Dear colleague,

I derive here the Coulomb matrix in the mixed product basis of the linearised augmented-plane-wave (LAPW) method, show you how it diverges at small wave vector, and evaluate it for a model of silicon.

## Premises

I use Hartree atomic units, so the Coulomb kernel is $1/|\mathbf r-\mathbf r'|$. The crystal is infinite, with lattice vectors $\mathbf T$, reciprocal vectors $\mathbf G$ and cell volume $\Omega$. Atom $a$ sits at $\mathbf R_a$, the centre of a muffin-tin sphere of radius $s_a$, and the spheres do not overlap. The wave vector $\mathbf k\neq0$ lies inside the first Brillouin zone, and $\mathbf q=\mathbf k+\mathbf G$. Lattice sums that do not converge absolutely are taken with a factor $e^{-\mu|\mathbf T|}$ and $\mu\to0$ at fixed $\mathbf k$. The $Y_{LM}$ are orthonormal complex spherical harmonics, the $j_L$ are spherical Bessel functions, and $(-1)!!=1$.

An LAPW state is a sum of radial functions times spherical harmonics in each sphere, and of plane waves between the spheres. The product of one state with the conjugate of another has the same form, with $\mathbf k$ the difference of their wave vectors. The mixed basis for these pair densities therefore has two kinds of member:

$$\chi_{aLMP}(\mathbf r)=\sum_{\mathbf T}e^{i\mathbf k\cdot(\mathbf T+\mathbf R_a)}\,u_{aLP}(x)\,Y_{LM}(\hat{\mathbf x}),\qquad \chi_{\mathbf G}(\mathbf r)=\frac{e^{i\mathbf q\cdot\mathbf r}}{\sqrt\Omega}\,\Theta(\mathbf r).\tag{1}$$

Here $\mathbf x=\mathbf r-\mathbf T-\mathbf R_a$ and $L\le L_{\max}$. The radial functions are real, bounded, independent of $\mathbf k$, zero for $x>s_a$, and orthonormal in the index $P$ with weight $x^2$. The step function $\Theta$ is 1 between the spheres and 0 inside them. The basis is finite and includes the interstitial function with $\mathbf G=0$.

With $I,J$ labelling all its members, the Coulomb matrix is

$$v_{IJ}(\mathbf k)=\int_{\rm cell}d^3r\int d^3r'\,\frac{\chi_I^*(\mathbf r)\,\chi_J(\mathbf r')}{|\mathbf r-\mathbf r'|}.\tag{2}$$

Scalar products are integrals over one cell. The interstitial functions are not orthonormal, so by eigenvalues I mean those of $vy=\lambda Oy$, with the overlap matrix $O_{IJ}=\langle\chi_I|\chi_J\rangle$.

## The plane-wave form

Expand $\chi_J=\Omega^{-1/2}\sum_{\mathbf G}c_J(\mathbf q)e^{i\mathbf q\cdot\mathbf r}$. By Poisson's equation the potential of each wave is that wave times $4\pi/q^2$. Different waves are orthogonal on the cell, so

$$v_{IJ}=\sum_{\mathbf G}\frac{4\pi}{q^2}\,c_I^*(\mathbf q)\,c_J(\mathbf q).\tag{3}$$

The Rayleigh expansion $e^{-i\mathbf q\cdot\mathbf x}=4\pi\sum_{lm}(-i)^lj_l(qx)Y_{lm}(\hat{\mathbf q})Y_{lm}^*(\hat{\mathbf x})$ gives the muffin-tin coefficients:

$$c_{aLMP}(\mathbf q)=\frac{4\pi(-i)^L}{\sqrt\Omega}\,e^{-i\mathbf G\cdot\mathbf R_a}\,Y_{LM}(\hat{\mathbf q})\int_0^{s_a}x^2j_L(qx)\,u_{aLP}(x)\,dx.\tag{4}$$

For an interstitial function, integrate over the cell and subtract the spheres. With $\mathbf K=\mathbf G-\mathbf G'$,

$$c_{\mathbf G'}(\mathbf q)=\delta_{\mathbf G\mathbf G'}-\frac{4\pi}{\Omega}\sum_a s_a^3\,e^{-i\mathbf K\cdot\mathbf R_a}\,\frac{j_1(Ks_a)}{Ks_a},$$

where the last ratio is $1/3$ at $K=0$. Equation (3) now determines every block of the matrix. I next reduce the muffin-tin block to radial integrals and lattice sums.

## The muffin-tin block

Take $I=(a,L,M,P)$ and $J=(a',L',M',P')$, with radial functions $u$ and $u'$. Inserting (1) in (2) gives a sum of interactions between sphere $a$ and spheres displaced from it by $\mathbf d=\mathbf T+\boldsymbol\tau$, where $\boldsymbol\tau=\mathbf R_{a'}-\mathbf R_a$. Each carries the phase $e^{i\mathbf k\cdot\mathbf d}$. I use the Laplace expansion

$$\frac1{|\mathbf x-\mathbf x'|}=\sum_{lm}\frac{4\pi}{2l+1}\frac{x_<^l}{x_>^{l+1}}\,Y_{lm}(\hat{\mathbf x})Y_{lm}^*(\hat{\mathbf x}'),$$

in which $x_<$ and $x_>$ are the smaller and larger of $x$ and $x'$.

**Same sphere.** For $\mathbf d=0$ the two angular integrals force $l=L=L'$ and $m=M=M'$, leaving

$$U=\frac{4\pi}{2L+1}\int_0^{s_a}\!\!\int_0^{s_a}x^2x'^2\,u(x)\,u'(x')\,\frac{x_<^L}{x_>^{L+1}}\,dx\,dx'.\tag{5}$$

**Different spheres.** Define the multipole moment $Q=\int_0^{s_a}x^{L+2}u\,dx$ and the harmonic polynomial $\mathcal Y_{lm}(\mathbf x)=x^lY_{lm}(\hat{\mathbf x})$. Hobson's theorem states that $\mathcal Y_{lm}(\nabla)F(x)=\mathcal Y_{lm}(\mathbf x)\,(x^{-1}\partial_x)^lF(x)$ for a smooth radial function $F$. In particular,

$$\mathcal Y_{lm}(-\nabla)\frac1x=(2l-1)!!\,\frac{Y_{lm}(\hat{\mathbf x})}{x^{l+1}}.\tag{6}$$

By the Laplace expansion and (6), the potential of $uY_{LM}$ at a point $\mathbf D$ outside its sphere is

$$\frac{4\pi Q}{2L+1}\frac{Y_{LM}(\hat{\mathbf D})}{D^{L+1}}=A\,\mathcal Y_{LM}(-\nabla)\frac1D,\qquad A=\frac{4\pi Q}{(2L+1)!!}.$$

Because the spheres do not overlap, you can apply this to each of them in the kernel $1/|\mathbf d+\mathbf x'-\mathbf x|$. The two coordinates enter with opposite signs, so the interaction is

$$W(\mathbf d)=AA'\,\mathcal Y_{LM}^*(-\nabla)\,\mathcal Y_{L'M'}(\nabla)\frac1d,$$

where the star conjugates the coefficients of the polynomial.

The product $\mathcal Y_{LM}^*\mathcal Y_{L'M'}$ is homogeneous of degree $l=L+L'$. It equals $g\,\mathcal Y_{lm}$ plus lower harmonics multiplied by powers of the squared argument, where $m=M'-M$ and $g$ is the integral of $Y_{LM}^*Y_{L'M'}Y_{lm}^*$ over the unit sphere. The lower harmonics thus come with a factor $\nabla^2$, which annihilates $1/d$ for $d\ne0$. Applying (6) to the remaining term gives the sign $(-1)^{L+l}=(-1)^{L'}$, and summing over $\mathbf T$ yields

$$\boxed{v_{IJ}=\delta_{aa'}\delta_{LL'}\delta_{MM'}\,U+C\,QQ'\,S^{aa'}_{L+L',\,M'-M}(\mathbf k)}\tag{7}$$

with the coefficient and structure constant

$$C=(-1)^{L'}\frac{(4\pi)^2\,(2l-1)!!}{(2L+1)!!\,(2L'+1)!!}\,g,\qquad S^{aa'}_{lm}=\sum_{\mathbf d\ne0}e^{i\mathbf k\cdot\mathbf d}\,\frac{Y_{lm}(\hat{\mathbf d})}{d^{l+1}}.$$

You therefore need structure constants up to order $2L_{\max}$.

## Ewald summation

Write $1/d=(2/\sqrt\pi)\int_0^\infty e^{-d^2t^2}dt$, split the integral at any $\eta>0$, and apply $\mathcal Y_{lm}(-\nabla)/(2l-1)!!$ to both parts.

In the part $t>\eta$, Hobson's theorem supplies a factor $(2t^2)^l$, and the integral becomes an upper incomplete gamma function $\Gamma(l+\frac12,\eta^2d^2)$.

The part $t<\eta$ is $\operatorname{erf}(\eta d)/d$. Its Fourier transform with $e^{i\mathbf q\cdot\mathbf d}$ is $4\pi e^{-q^2/4\eta^2}/q^2$, and $-\nabla$ becomes $i\mathbf q$. Poisson's summation formula turns its lattice sum into a sum over $\mathbf G$. For $a=a'$ that formula includes the point $\mathbf d=0$, which must be removed. Its contribution vanishes for $l>0$ and is $Y_{00}\,2\eta/\sqrt\pi=\eta/\pi$ for $l=0$. Hence

$$\begin{aligned}S^{aa'}_{lm}={}&\sum_{\mathbf d\ne0}e^{i\mathbf k\cdot\mathbf d}\,\frac{Y_{lm}(\hat{\mathbf d})}{d^{l+1}}\,\frac{\Gamma(l+\frac12,\eta^2d^2)}{\Gamma(l+\frac12)}-\delta_{aa'}\delta_{l0}\frac\eta\pi\\&+\frac{4\pi i^l}{(2l-1)!!\,\Omega}\sum_{\mathbf G}e^{-i\mathbf G\cdot\boldsymbol\tau}\,q^{l-2}\,Y_{lm}(\hat{\mathbf q})\,e^{-q^2/4\eta^2}.\end{aligned}\tag{8}$$

Both sums have Gaussian decay, and the whole right-hand side of (8) is independent of $\eta$.

## The limit of small wave vector

The $\mathbf G=0$ term of (8) behaves as $k^{l-2}Y_{lm}(\hat{\mathbf k})$, and the rest is continuous at $\mathbf k=0$. Monopole–monopole elements thus diverge as $1/k^2$ and monopole–dipole elements as $1/k$. Those with $l=2$ stay bounded but have a limit that depends on the direction of $\mathbf k$. Subtracting the $1/k^2$ pole alone would leave you the $1/k$ terms, so I separate the whole $\mathbf G=0$ term of (3).

Let $\phi=\Omega^{-1/2}e^{i\mathbf k\cdot\mathbf r}$, let $p$ be its orthogonal projection on the span of the basis, and put $w=\langle p|p\rangle=1-\|\phi-p\|^2$. Since $c_J(\mathbf k)=\langle\phi|\chi_J\rangle=\langle p|\chi_J\rangle$, equation (3) reads, as an operator on that span,

$$v=\frac{4\pi}{k^2}\,|p\rangle\langle p|+B,\qquad 0\le B\le\beta=\max_{\mathbf G\ne0}\frac{4\pi}{q^2}.\tag{9}$$

The bounds on $B$ follow from Parseval's theorem. As $k\to0$, $\beta$ tends to $4\pi/G_{\min}^2$, where $G_{\min}$ is the length of the shortest nonzero reciprocal vector. The remainder $B$ therefore stays finite.

Order the eigenvalues as $\lambda_1\ge\lambda_2\ge\dots$ The Rayleigh quotient of $p$ gives $\lambda_1\ge4\pi w/k^2$, and (9) gives $\lambda_1\le4\pi w/k^2+\beta$. Inside the first zone $\mathbf k$ is the shortest of the vectors $\mathbf q$, so (3) also gives $\lambda_1\le4\pi/k^2$. On functions orthogonal to $p$ the operator $v$ acts as $B$, so the Courant–Fischer theorem bounds $\lambda_2$ by $\beta$. Together,

$$\frac{4\pi w}{k^2}\le\lambda_1\le\frac{4\pi}{k^2},\qquad 0\le\lambda_n\le\beta\quad(n\ge2).\tag{10}$$

Let $\psi$ be the normalised eigenfunction of $\lambda_1$. The part of its eigenvalue equation perpendicular to $p$ is $\lambda_1\psi_\perp=(B\psi)_\perp$, whence $\|\psi_\perp\|\le\beta k^2/(4\pi w)$. Because $|\langle\phi|\psi\rangle|^2=w\,(1-\|\psi_\perp\|^2)$,

$$1-|\langle\phi|\psi\rangle|^2\le1-w+\frac1w\left(\frac{\beta k^2}{4\pi}\right)^2.\tag{11}$$

I now add one premise: in every sphere the $L=0$ radial functions span the constant function. The basis then contains the function that equals $\phi$ between the spheres and, within each sphere, the value of $\phi$ at its centre. This differs from $\phi$ by $O(k)$, so $1-w=O(k^2)$. With a suitable phase of $\psi$, (10) and (11) become

$$\boxed{\lambda_1=\frac{4\pi}{k^2}+O(1),\qquad\psi=\frac{e^{i\mathbf k\cdot\mathbf r}}{\sqrt\Omega}+O(k),\qquad\lambda_{n\ge2}\le\beta}$$

where the error in $\psi$ is meant in norm. Without the added premise there is still one divergent eigenvalue, but $k^2\lambda_1$ tends to $4\pi w(0)$ with $w(0)<1$, and the eigenfunction tends to the normalised projection $p/\sqrt w$.

## A model of silicon

Take the diamond structure: a face-centred cubic lattice with cube edge $a_c$, atoms at $0$ and $(a_c/4)(1,1,1)$, and $\Omega=a_c^3/4$. I assume $a_c$ = 10.3 bohr and a sphere radius $s$ = 2.1 bohr, for which the spheres do not overlap. I set $L_{\max}=4$ and assume one radial function for each $L$,

$$u_L(x)=\sqrt{\frac{2L+3}{s^{2L+3}}}\;x^L,$$

of which $u_0$ is the required constant. With the single interstitial function $\mathbf G=0$, the basis has 51 members and needs structure constants up to $l=8$. The numbers below belong to this model.

In (5) the regions $x'<x$ and $x'>x$ contribute equally, and integrating the powers gives

$$Q_L=\sqrt{\frac{s^{2L+3}}{2L+3}},\qquad U_L=\frac{8\pi s^2}{(2L+1)(2L+5)}.$$

Let $\mathbf k$ point along a cube axis, which is also the polar axis, with $k=\kappa\,2\pi/a_c$ and $\kappa$ = 0.1, so that $k$ = 0.0610 bohr⁻¹. I evaluate (8) with $\eta=\sqrt\pi/\Omega^{1/3}$, running both sums over primitive integer coordinates from −2 to 2. The diagonal elements (7) with $M=0$ are, in bohr²:

| $L$ | On-site term $U_L$ | Lattice term $CQ_L^2S^{aa}_{2L,0}$ | Sum |
|---|---|---|---|
| 0 | 22.17 | 462.3 | 484.5 |
| 1 | 5.278 | 1.038 | 6.315 |
| 2 | 2.463 | −0.0224 | 2.441 |
| 3 | 1.439 | 0.00677 | 1.446 |
| 4 | 0.9473 | 0.00187 | 0.9492 |

The lattice term exceeds the on-site term for $L=0$ and is the smaller in magnitude for $L=1$ to 4.

To obtain $w$, use $\int_0^sx^{L+2}j_L(kx)\,dx=s^{L+2}j_{L+1}(ks)/k$ in (4), and sum the squared coefficients over both atoms and over $M$ with $\sum_M|Y_{LM}|^2=(2L+1)/4\pi$. The interstitial function adds $1-f$, where $f=8\pi s^3/(3\Omega)$ = 0.284 is the volume fraction of the spheres. Then

$$w=1-f+3f\sum_{L=0}^{4}(2L+1)(2L+3)\left[\frac{j_{L+1}(ks)}{ks}\right]^2=1-\frac{f\,(ks)^4}{525}+O(k^6),$$

where the $k^2$ terms from $L=0$ and $L=1$ have cancelled. The full sum gives $1-w$ = 1.46 × 10⁻⁷.

By (10), the largest eigenvalue lies below $4\pi/k^2$ = 3377 bohr² by at most 4.91 × 10⁻⁴ bohr². The shortest $\mathbf q$ with $\mathbf G\ne0$ comes from $\mathbf G=(2\pi/a_c)(\pm1,\pm1,-1)$ and has $q^2=(2\pi/a_c)^2[2+(1-\kappa)^2]$, so none of the other 50 eigenvalues exceeds $\beta$ = 12.0 bohr². By (11), the squared overlap of the leading eigenfunction with the plane wave $\Omega^{-1/2}e^{i\mathbf k\cdot\mathbf r}$ falls short of 1 by at most 1.3 × 10⁻⁵.

The bounds (10) separate one divergent eigenvalue from all the others, as you can see in the figure, where I vary $\kappa$ along the cube axis at fixed $a_c$ = 10.3 bohr and $s$ = 2.1 bohr. The lower bound $4\pi w/k^2$ on $\lambda_1$ grows as $1/k^2$ at small $k$, while the upper bound $\beta$ on the remaining eigenvalues stays finite. Of the diagonal elements (7), drawn for $M=0$ and $L=0$, 1 and 2, only the monopole element shares the divergence.

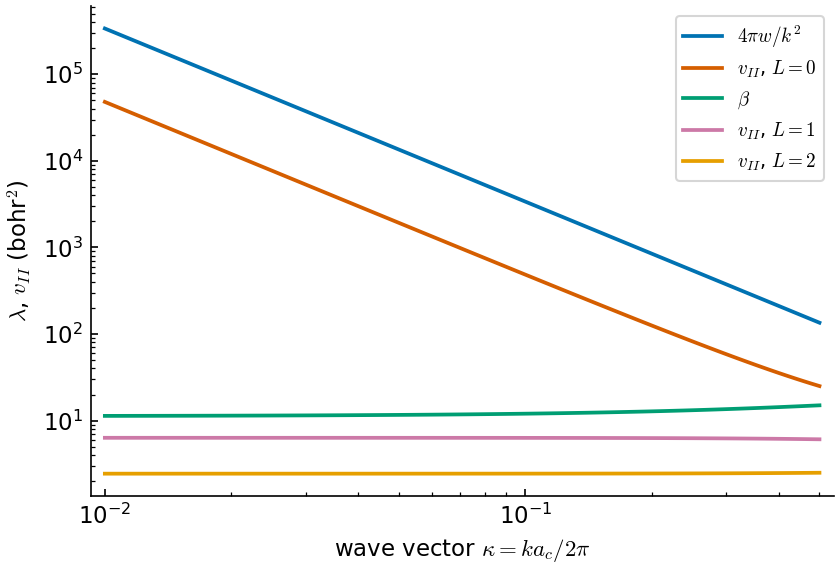

